## Margin comments on the basis correction to the force

### 1. What is assumed

Let $R$ be a nuclear coordinate, or any single parameter on which the nuclear positions depend differentiably. The force along it is $F=-dE/dR$. In a crystal, $R$ moves an atom together with its periodic images, the cell stays fixed, and energies and inner products refer to one cell. Inner products conjugate their first entry. The orbitals are expanded in finitely many linearly independent functions:

$$\psi_i=\sum_m c_{mi}(R)\,\chi_m(R),\qquad S_{mn}=\langle\chi_m|\chi_n\rangle .$$

In a crystal the $\chi_m$ are Bloch sums and the label $i$ includes the wave vector. Sums over $m$ then run over the functions of that wave vector, and the occupation $f_i$ includes its weight. There are four premises.

1. The energy is
$$E=\sum_i f_i\langle\psi_i|T+V(R)|\psi_i\rangle+E_{\rm Hxc}[\rho]+E_{nn}(R),\qquad \rho=\sum_i f_i|\psi_i|^2 .$$
Here $T$ is the kinetic operator, $V$ the Hermitian electron–ion potential and $E_{nn}$ the ion–ion energy. The Hartree and exchange–correlation energy $E_{\rm Hxc}$ is a differentiable functional of $\rho$ with no explicit dependence on $R$. Integrals carry no quadrature error.
2. The $f_i$ are independent of $R$ and equal among the occupied orbitals of one wave vector. These orbitals are orthonormal at every $R$ and differentiable in $R$.
3. The functions $T\chi_m$ are square integrable, and the derivatives $\partial_R\chi_m$ have finite norm and kinetic energy. For a numerical atomic orbital confined to a sphere, value and slope therefore go to zero at the cutoff radius.
4. At the geometry considered, the orbitals solve the Kohn–Sham equations in the basis self-consistently. With $H=T+V+\delta E_{\rm Hxc}/\delta\rho$ built from their own density,
$$\langle\chi_m|(H-\varepsilon_i)|\psi_i\rangle=0\quad\text{for all }m. \tag{1}$$

### 2. What the eigenvalue equation leaves open

Equation (1) is the matrix problem $\sum_n H_{mn}c_{ni}=\varepsilon_i\sum_n S_{mn}c_{ni}$, with $H_{mn}=\langle\chi_m|H|\chi_n\rangle$. It does not state that $H\psi_i=\varepsilon_i\psi_i$. Define the residual

$$r_i=(H-\varepsilon_i)\psi_i .$$

Then (1) says that $r_i$ is orthogonal to every basis function. Introduce the projector $\Pi$ on the span of the basis and its complement $Q$:

$$\Pi=\sum_{mn}|\chi_m\rangle\,(S^{-1})_{mn}\,\langle\chi_n|,\qquad Q=1-\Pi .$$

The content of (1) becomes

$$\Pi r_i=0,\qquad Qr_i=r_i . \tag{2}$$

The part of $H\psi_i$ outside the span is left unconstrained.

### 3. Why no derivative of the self-consistent potential appears

Write a dot for the total derivative with respect to $R$. The density changes by $\dot\rho=2\,\mathrm{Re}\sum_i f_i\dot\psi_i^*\psi_i$. With $v_{\rm Hxc}=\delta E_{\rm Hxc}/\delta\rho$, the chain rule gives

$$\frac{dE_{\rm Hxc}}{dR}=\int v_{\rm Hxc}\,\dot\rho\;d^3x=2\,\mathrm{Re}\sum_i f_i\langle\dot\psi_i|v_{\rm Hxc}|\psi_i\rangle .$$

Since $T+V$ is Hermitian, differentiating the bra and the ket in the first term of $E$ gives two complex conjugate contributions, whose sum is $2\,\mathrm{Re}\sum_i f_i\langle\dot\psi_i|T+V|\psi_i\rangle$. The two results combine into the full $H$:

$$\frac{dE}{dR}=-F^{\rm HF}+2\,\mathrm{Re}\sum_i f_i\langle\dot\psi_i|H|\psi_i\rangle . \tag{3}$$

The explicit dependence on $R$ has been collected in the Hellmann–Feynman force,

$$F^{\rm HF}=-\sum_i f_i\langle\psi_i|\partial_RV|\psi_i\rangle-\frac{dE_{nn}}{dR}.$$

The quantity differentiated was $E_{\rm Hxc}$, and $v_{\rm Hxc}$ is already its first derivative. No term in $\dot v_{\rm Hxc}$ arises.

### 4. Where the eigenvalue comes from

Each orbital stays normalised, so $2\,\mathrm{Re}\langle\dot\psi_i|\psi_i\rangle=0$. Multiply this by the real number $f_i\varepsilon_i$, sum over $i$ and subtract from (3):

$$\frac{dE}{dR}=-F^{\rm HF}+2\,\mathrm{Re}\sum_i f_i\langle\dot\psi_i|r_i\rangle . \tag{4}$$

Subtracting zero has turned $H\psi_i$ into the residual, to which (2) applies.

Degenerate occupied levels cause no difficulty. Premise 2 asks for some differentiable orthonormal set, which need not consist of eigenvectors at neighbouring geometries. Because the occupations are equal, a unitary mixing of the set leaves $\rho$ and $E$ unchanged. A mixing that is constant in $R$ can therefore be chosen to diagonalise $H$ within the set at the one geometry where (1) is used.

### 5. Why the coefficients need not be differentiated

The product rule splits the change of an orbital into two parts:

$$\dot\psi_i=\sum_m\dot c_{mi}\,\chi_m+d_i,\qquad d_i=\sum_m c_{mi}\,\partial_R\chi_m .$$

The first part lies in the span. By (1) its overlap with $r_i$ is zero, whatever the values of $\dot c_{mi}$. This is the step that uses self-consistency: the $H$ in (4) is built from the density of the $\psi_i$, and (1) must hold for that same operator.

The second part, $d_i$, is the change of the orbital when the basis moves at frozen coefficients. Inserting it in (4) gives $F=F^{\rm HF}+F^{\rm P}$, with the Pulay term

$$\boxed{F^{\rm P}=-2\,\mathrm{Re}\sum_i f_i\sum_m c_{mi}^*\,\langle\partial_R\chi_m|(H-\varepsilon_i)|\psi_i\rangle} \tag{5}$$

The coefficient is conjugated because $d_i$ stands in the bra. If $R$ is the $x$ coordinate of an atom that carries its orbitals rigidly, then $\partial_R\chi_m=-\partial_x\chi_m$ for the functions on that atom, and $\partial_R\chi_m=0$ for the others.

### 6. The overlap term is part of the same expression

Define the density matrix, the energy-weighted density matrix and the basis derivative of the Hamiltonian matrix:

$$P_{nm}=\sum_i f_i\,c_{ni}c_{mi}^*,\qquad W_{nm}=\sum_i f_i\,\varepsilon_i\,c_{ni}c_{mi}^*,$$

$$H'_{mn}=\langle\partial_R\chi_m|H\chi_n\rangle+\langle H\chi_m|\partial_R\chi_n\rangle .$$

Expand $\psi_i$ in (5) and write twice the real part as a term plus its conjugate. The terms containing $H$ assemble into $H'$, and those containing $\varepsilon_i$ into $\dot S$:

$$F^{\rm P}=-\mathrm{Tr}(PH')+\mathrm{Tr}(W\dot S). \tag{6}$$

Now shift the zero of energy, $H\to H+C$. Then $H'\to H'+C\dot S$ and $W\to W+CP$, so the two terms of (6) change by $-C\,\mathrm{Tr}(P\dot S)$ and $+C\,\mathrm{Tr}(P\dot S)$. Each term depends on the zero of energy whenever this trace is nonzero, while their sum does not. Form (5) shows the invariance directly, since $H-\varepsilon_i$ is unchanged.

### 7. What the residual form adds

By (2), and because $Q$ is Hermitian, $\langle d_i|r_i\rangle=\langle d_i|Qr_i\rangle=\langle Qd_i|r_i\rangle$. Hence

$$F^{\rm P}=-2\,\mathrm{Re}\sum_i f_i\langle Qd_i|r_i\rangle,\qquad |F^{\rm P}|\le 2\sum_i f_i\,\|Qd_i\|\,\|r_i\| , \tag{7}$$

where the bound is the Cauchy–Schwarz inequality. A nonzero correction needs two things in the same orbital: the moving basis must carry it out of the present span, and it must fail to be an eigenfunction of $H$.

The correction belongs to the span and is independent of the functions chosen to describe it. Replace the basis by $\tilde\chi_m=\sum_n\chi_nA_{nm}(R)$, with $A$ invertible and differentiable. The orbitals are unchanged, and $d_i$ gains a term containing $\dot A$ that is a combination of the $\chi_n$. The projector $Q$ removes it. Orthonormalising the basis thus makes $\dot S$ zero in (6) and leaves $F^{\rm P}$ as it was.

### 8. Three conditions read from the formula

Each of the following is sufficient for $F^{\rm P}=0$.

**(a) The basis is independent of $R$.** Then $d_i=0$. A fixed set of plane waves in a fixed cell is such a basis, however large its residuals are.

**(b) Every $\partial_R\chi_m$ lies in the span.** Then $Qd_i=0$. The weaker requirement that the occupied combinations $d_i$ lie in the span is already enough. The condition also works function by function: if one $\partial_R\chi_m$ lies in the span, (1) removes the term with that $m$ from (5).

**(c) The occupied orbitals are eigenfunctions of the operator $H$.** Then $r_i=0$, however the basis moves.

### 9. Why the confined orbitals of an atom cannot contain their own derivatives

Suppose that a finite set of confined orbitals on one atom were closed under $\partial_x$. Written as a row vector, the set would obey $\partial_x\boldsymbol\chi=\boldsymbol\chi D$ with a constant matrix $D$. The solution along any line parallel to the $x$ axis is

$$\boldsymbol\chi(x,y,z)=\boldsymbol\chi(x_0,y,z)\,e^{(x-x_0)D}.$$

Choose $x_0$ outside the cutoff sphere. The right side is zero, so every orbital vanishes everywhere, which contradicts linear independence.

In a non-periodic system, where the $\chi_m$ are the confined orbitals themselves, an atom's own orbitals therefore cannot by themselves meet (b) for all $m$. Adding the derivatives of the original functions removes the terms of those functions from (5), and the added functions bring terms of their own.

### 10. What has to be optimised in Hurley's condition

Detach the function centres from the nuclei and treat their coordinates $s_a$ as independent parameters. Let $E(R,s)$ be the self-consistent energy, with the premises holding for each $s_a$ as they do for $R$. The operators contain no $s_a$, so comments 3 to 5 applied to $s_a$ give no Hellmann–Feynman term:

$$\frac{\partial E}{\partial s_a}=2\,\mathrm{Re}\sum_i f_i\sum_m c_{mi}^*\,\langle\partial_{s_a}\chi_m|r_i\rangle .$$

Let the centres follow a differentiable path $s_a(R)$. Then $\partial_R\chi_m=\sum_a\dot s_a\,\partial_{s_a}\chi_m$, and (5) becomes

$$F^{\rm P}=-\sum_a\frac{\partial E}{\partial s_a}\,\dot s_a . \tag{8}$$

This gives a fourth sufficient condition.

**(d) The energy is stationary under displacement of the centres, at fixed nuclei, in the direction $\dot s$.** If every centre is optimised, each term of (8) is zero. If the centres are optimised along one collective coordinate and move along that coordinate, the sum is zero, although its terms need not be. Neither the residuals nor the $Qd_i$ have to vanish.

Relaxing a structure with the orbitals attached to the nuclei is a different operation. It makes $F^{\rm HF}+F^{\rm P}$ zero and places no separate condition on $F^{\rm P}$.

None of (a) to (d) is claimed to be necessary. Symmetry, for example, enforces a zero without any optimisation being carried out. Each site of the ideal diamond lattice lies on three perpendicular twofold axes. If the basis, the wave vectors and the solution share these rotations, the Pulay force vector on the site is unchanged by all three and is therefore zero, whatever the quality of the basis.

### 11. A second-order energy error can give a first-order correction

Take one electron of mass $m_e$ in the well $\tfrac12K(x-R)^2$, with $K=m_e\omega^2$. Use one normalised basis function $\chi\propto e^{-y^2/4\sigma^2}$, where $y=x-s$ and $\sigma^2=\hbar/2m_e\omega$. Let its centre be $s=R+\delta$, with a fixed offset $\delta$.

The well equals $\tfrac12Ky^2+K\delta\,y+\tfrac12K\delta^2$, and $\chi$ is the ground state for the first of these terms. Therefore

$$\varepsilon=\tfrac12\hbar\omega+\tfrac12K\delta^2,\qquad r=K\delta\,y\chi,\qquad d=\frac{y\chi}{2\sigma^2}.$$

With $\langle y\rangle=0$ and $\langle y^2\rangle=\sigma^2$, equation (5) gives $F^{\rm P}=-K\delta$, while $F^{\rm HF}=K\langle x-R\rangle=K\delta$. The sum is zero, as it must be for an energy independent of $R$. The energy error is quadratic in $\delta$, but the error made by omitting $F^{\rm P}$ is linear in $\delta$.

### 12. Numerical illustration: a model of a bond in bulk silicon

A body diagonal of the diamond lattice carries two atoms per period, a quarter of a period apart. Take this line as a one-dimensional model. It keeps one bond of each atom, so the site symmetry of comment 10 is absent. The atoms sit at $\pm R/2$, with an assumed bond length $R$ = 2.4 Å, and the period is held at $L$ = 9.60 Å.

Each atom carries a well $-V_0e^{-x^2/2w^2}$, with assumed values $V_0$ = 10 eV and $w$ = 0.7 Å. It also carries the confined orbital $\varphi(x)=\cos^4(\pi x/2r_c)$ for $|x|<r_c$, zero outside, with an assumed cutoff $r_c$ = 3.5 Å. Two non-interacting electrons occupy the lowest even state at zero wave vector, so $f=2$ and $E=2\varepsilon$. The term $E_{nn}$, which does not enter (5), is left out. All energies and forces below are the model's.

The state space of the model is spanned by $e_n=a_n\sqrt{2/L}\,\cos G_nx$ for $n=0,\dots,20$. Here $G_n=2\pi n/L$, $a_0=1/\sqrt2$, and $a_n=1$ otherwise. The Fourier transform of the Gaussian wells gives

$$\langle e_n|H|e_l\rangle=\frac{\hbar^2G_n^2}{2m_e}\,\delta_{nl}+a_na_l\,(V_{n-l}+V_{n+l}),$$

$$V_n=-\frac{2\sqrt{2\pi}\,V_0w}{L}\,e^{-G_n^2w^2/2}\cos\frac{G_nR}{2}.$$

Let $u_0$ be the even Bloch sum of orbitals centred at $\pm s/2$, projected on this space. Integrate $\cos^4\theta=\tfrac38+\tfrac12\cos2\theta+\tfrac18\cos4\theta$ term by term against $\cos G_nx$ and use the reflection formula for $\Gamma$. Up to a common factor,

$$\langle e_n|u_0\rangle=a_n\,\frac{3r_c}{\Gamma(3+t_n)\,\Gamma(3-t_n)}\,\cos\frac{G_ns}{2},\qquad t_n=\frac{G_nr_c}{\pi}.$$

The derivative $u_1=\partial_su_0$ serves as a polarisation function. Four bases are compared:

- **Minimal:** $u_0$, with $s=R$.
- **Polarised:** $u_0$ and $u_1$, with $s=R$.
- **Floating:** $u_0$, with $s$ minimising the energy, which gives $s$ = 2.234 Å.
- **Plane waves:** all the $e_n$.

Forces are in eV/Å, and a negative force shortens the bond. The last column is the central difference of the energy with steps of ±0.001 Å, with the floating centres optimised again at each step.

| Basis | $E$ (eV) | $\lVert r\rVert$ (eV) | $F^{\rm HF}$ | $F^{\rm P}$ | $F^{\rm HF}+F^{\rm P}$ | $-\Delta E/\Delta R$ |
|---|---|---|---|---|---|---|
| Minimal | -12.746 | 1.868 | -2.6155 | -0.6339 | -3.2494 | -3.2494 |
| Polarised | -12.798 | 1.805 | -3.3789 | 0.0055 | -3.3735 | -3.3735 |
| Floating | -12.797 | 1.805 | -3.3762 | 0 | -3.3762 | -3.3762 |
| Plane waves | -13.042 | 0 | -3.2074 | 0 | -3.2074 | -3.2074 |

In every row the sum reproduces the slope of that basis's own energy. In the minimal basis the Pulay term is 20 percent of the total, and its magnitude lies below the bound (7) of 2.60 eV/Å. In the polarised basis the term of $u_0$ drops out by (b), and the remaining term, that of $u_1$, is smaller in magnitude than the minimal-basis correction. The floating basis keeps a nonzero residual and has no correction, by (d). The plane waves meet (a), and within the model's state space they also meet (c).

The slope at $s=R$ of the energy of $u_0$, plotted against the separation $s$ of the centres with the nuclei held at $R$ = 2.4 Å, is the minimal-basis value of $-F^{\rm P}$, 0.634 eV/Å, as (8) requires. Moving the centres to the minimum at $s$ = 2.234 Å lowers the energy by only 0.052 eV but removes the whole correction. That minimum still lies 0.24 eV above the plane-wave energy, so a vanishing Pulay term does not imply a converged basis.

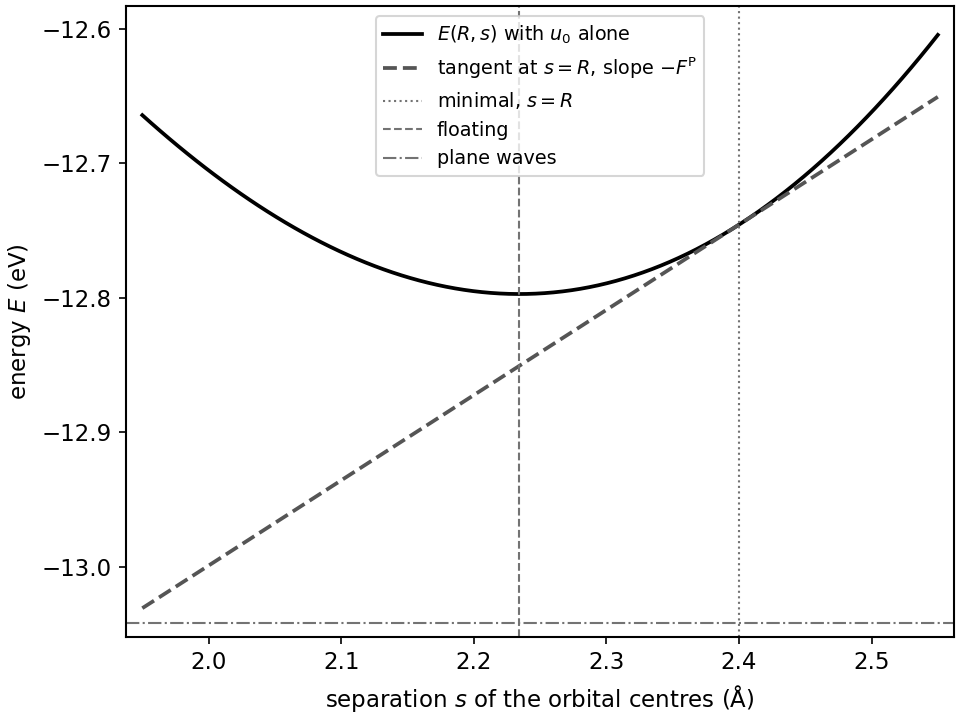

Silicon's optical mode supplies a scale for these forces. The compiled transverse optical wavenumber is $\tilde\nu$ = 517 cm⁻¹ (Ioffe Institute), and the atomic mass is taken as $M$ = 28.09 amu. A harmonic relative displacement of the two sublattices has reduced mass $M/2$, so its stiffness is $k=\tfrac12M(2\pi c\tilde\nu)^2$ = 13.8 eV/Å², with $c$ the speed of light. The model's minimal-basis Pulay term equals in magnitude the restoring force of that mode at a displacement $|F^{\rm P}|/k$ = 0.046 Å.